**Lateral stiffness of a silicon AFM tip on silicon**

**Problem**

A silicon tip with a spherical end of radius R = 100 nm is pressed on a flat silicon surface by a normal force P = 100 nN. A tangential force Q along x is then raised from zero at fixed P. The friction coefficient f = 0.3 is an assumed parameter. The cantilever and the tip shank together act as a lateral spring of assumed stiffness k_L = 150 N/m between the holder and the contact.

The compiled elastic constants of silicon (Oses 2018, temperature not stated) are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa.

Find
(a) the contact radius a,
(b) the lateral contact stiffness at the start of loading,
(c) the stick radius, the lateral displacement and the contact stiffness at Q = 20 nN,
(d) the slope of force against holder displacement at the start and at this Q.

Premises: Both bodies are linear elastic, isotropic and identical, and each deforms like a half-space. Adhesion is left out and the tip does not rotate. Coulomb's law is imposed on the x components of traction and slip: |q| ≤ f p where the surfaces stick, and q = f p, directed against the slip, where they slide.

**Solution**

**1. Isotropic moduli**

A cubic crystal is elastically isotropic if 2C44/(C11 − C12) = 1. The data give 1.56, so an isotropic model solid has to be chosen. Its bulk modulus is κ = (C11 + 2C12)/3 = 97.8 GPa. Its shear modulus μ is the Hill mean of the Voigt and Reuss averages:

μ_V = (C11 − C12 + 3C44)/5 = 68.0 GPa
μ_R = 5(C11 − C12)C44/[4C44 + 3(C11 − C12)] = 64.9 GPa
μ = (μ_V + μ_R)/2 = 66.5 GPa

Poisson's ratio follows as ν = (3κ − 2μ)/[2(3κ + μ)] = 0.223.

**2. Surface displacement under a tangential point force**

Let the sample fill z > 0, and let its surface carry the traction t cos kx along x, with k > 0. The displacement

u_x = A [1 − kz/(2(1 − ν))] e^(−kz) cos kx
u_z = A [(1 − 2ν + kz)/(2(1 − ν))] e^(−kz) sin kx

satisfies the equilibrium condition (1 − 2ν)∇²u + ∇(∇·u) = 0 and leaves the surface free of normal traction. The outward normal is −z, so the applied traction is −σ_xz = μkA cos kx/(1 − ν). Hence

A = (1 − ν) t/(μk).

A traction t cos kx along y gives u_y = [t/(μk)] e^(−kz) cos kx, because this field is harmonic and free of divergence.

A point force Q along x contains all wavevectors (k_x, k_y) with equal weight. For each one, split the force into parts parallel and perpendicular to the wavevector and apply the two compliances. With k² = k_x² + k_y², the transform of the surface displacement is

û_x = (Q/μ)[1/k − ν k_x²/k³],  û_y = −(Q/μ) ν k_x k_y/k³.

In the plane, 1/k is the transform of 1/(2πr), and ∇²r = 1/r. Therefore k_x²/k³ is the transform of ∂²(r/2π)/∂x² = (1/r − x²/r³)/(2π), and k_x k_y/k³ is that of ∂²(r/2π)/∂x∂y = −xy/(2πr³). This gives Cerruti's surface result:

u_x = [Q/(2πμ)] [(1 − ν)/r + νx²/r³],  u_y = [Q/(2πμ)] νxy/r³.  (1)

The tip carries the opposite traction, and its inward direction is −z. The two reversals cancel in u_z, so both surfaces move equally along z. Tangential traction thus leaves the gap, and with it the contact pressure, unchanged. Conversely, the normal pressure deforms the two half-spaces as mirror images and causes no relative tangential displacement. The normal and tangential problems can be solved one after the other.

**3. A chord rule**

Consider a traction g(ρ) = (g0/a)√(a² − ρ²) over the circle ρ < a, where ρ is the distance from its centre. To find the displacement at (x, y), use polar coordinates (s, φ) about that point. The area element s ds dφ cancels the factor 1/s of the point-force solution. Put r² = x² + y² and β = x cos φ + y sin φ. The line through the point at angle φ cuts the circle in a chord of half-length h, where h² = a² − r² + β². Integration of g along the chord gives

∫ g ds = (πg0/2a) h² = (πg0/2a)(a² − r² + β²).  (2)

Lines with φ from 0 to π cover the whole circle.

**4. Contact radius**

By Boussinesq's solution, a normal point force N gives the inward surface displacement (1 − ν)N/(2πμr). For the pressure p = p0√(1 − ρ²/a²), integration of (2) over φ turns this into

u_n = (1 − ν)πp0(2a² − r²)/(8μa)

for each body. The sum for both bodies must equal d − r²/(2R), where d is the approach of the two bodies. Comparison of the r² terms gives p0 = 2μa/[π(1 − ν)R]. Since P = 2πa²p0/3,

a³ = 3PR(1 − ν)/(4μ).  (3)

For the given load and tip radius,

a³ = 87.7 nm³,

so a = 4.44 nm. The peak pressure is p0 = 3P/(2πa²) = 2.42 GPa, and a/R = 0.0444.

**5. Partial slip**

Suppose that the surfaces stick for ρ < c and slide for c < ρ < a. Try the traction

q = (f p0/a)[√(a² − ρ²) − √(c² − ρ²)] for ρ < c,
q = (f p0/a)√(a² − ρ²) for c < ρ < a.  (4)

It equals f p in the ring and does not exceed f p inside it.

For a point in the stick region, rule (2) applies to both terms. The difference of the squared half-chords is

(a² − r² + β²) − (c² − r² + β²) = a² − c²,

which depends neither on the point nor on φ. With the angular factor of (1), the displacement is

u_x = [f p0(a² − c²)/(4μa)] ∫₀^π (1 − ν + ν cos²φ) dφ = πf p0(2 − ν)(a² − c²)/(8μa).

The displacement u_y vanishes there, since cos φ sin φ integrates to zero. The stick region therefore moves as a rigid patch, as required.

For a point in the ring, some lines miss the inner circle. For them c² − r² + β² is negative, and the inner term contributes zero in its place. The displacement u_x is then smaller than in the stick region. The tip surface consequently slides forward over the sample, and the friction on the sample points along +x, in agreement with the sign of q.

Let δ be the displacement of the tip far from the contact relative to the sample far from the contact. It is the sum of u_x for the two bodies in the stick region. Define

1/G* = (2 − ν₁)/μ₁ + (2 − ν₂)/μ₂,

which is 2(2 − ν)/μ for identical bodies. With p0 = 3P/(2πa²),

δ = [3fP/(16G*a)] (1 − c²/a²).  (5)

Integration of (4) over the contact gives the total force Q = fP(1 − c³/a³), hence

c = a(1 − Q/(fP))^(1/3).  (6)

Insertion of (6) in (5) gives the force–displacement law

δ = [3fP/(16G*a)] [1 − (1 − Q/(fP))^(2/3)].  (7)

Its derivative is dδ/dQ = (1 − Q/(fP))^(−1/3)/(8G*a). The tangent stiffness is therefore

k_t = dQ/dδ = 8G*a(1 − Q/(fP))^(1/3) = 8G*c,  (8)

which starts at k₀ = 8G*a for Q = 0.

**6. Stiffness at the start**

The combined modulus is G* = μ/[2(2 − ν)] = 18.7 GPa. The initial stiffness is

k₀ = 8G*a = 665 N/m.

The choice of the isotropic average enters through μ and ν. With μ_V in place of μ, and ν and a recomputed, k₀ is 675 N/m. With μ_R it is 655 N/m.

**7. State at Q = 20 nN**

Sliding of the whole contact begins at fP = 30.0 nN, so Q/(fP) = 0.667. Equation (6) gives

c = 4.44 nm × (1 − 0.667)^(1/3) = 3.08 nm.

The prefactor of (5) is

3fP/(16G*a) = 0.0677 nm,

which is also the displacement at which the whole contact begins to slide. At the given force,

δ = 0.0677 nm × (1 − 0.481) = 0.0352 nm.

A contact that kept its initial stiffness would move by Q/k₀ = 0.0301 nm. The slip in the ring accounts for the difference. The tangent stiffness has dropped to k_t = 8G*c = 461 N/m.

**8. Slope at the holder**

The same force Q passes through the spring and the contact. The holder displacement is D = Q/k_L + δ, and its derivative gives

dQ/dD = (1/k_L + 1/k_t)^(−1).  (9)

At the start the slope is (1/150 + 1/665)^(−1) N/m = 122 N/m. At Q = 20 nN it is 113 N/m, and the holder has moved by D = 0.168 nm. Between these two states the contact stiffness falls to 0.693 of its initial value, while the slope at the holder falls to 0.925 of its own. The series spring thus masks part of the change in the contact.

Q runs from zero to just below the sliding limit fP = 30.0 nN in the plot of k_t and dQ/dD, with P = 100 nN, R = 100 nm, f = 0.3 and k_L = 150 N/m held fixed. The contact stiffness falls markedly over the whole range, whereas the slope at the holder changes little at first and drops steeply only close to the limit.

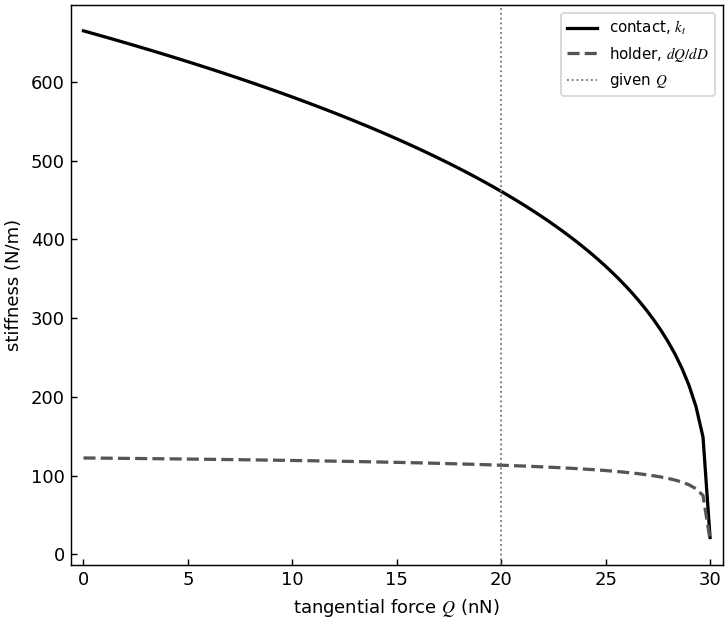

**Results**

(a) a = 4.44 nm.
(b) k₀ = 665 N/m.
(c) c = 3.08 nm, δ = 0.0352 nm, k_t = 461 N/m.
(d) dQ/dD = 122 N/m at the start and 113 N/m at Q = 20 nN.

These values belong to the isotropic model with the assumed f and k_L. The initial contact stiffness k₀ depends on neither of these two parameters.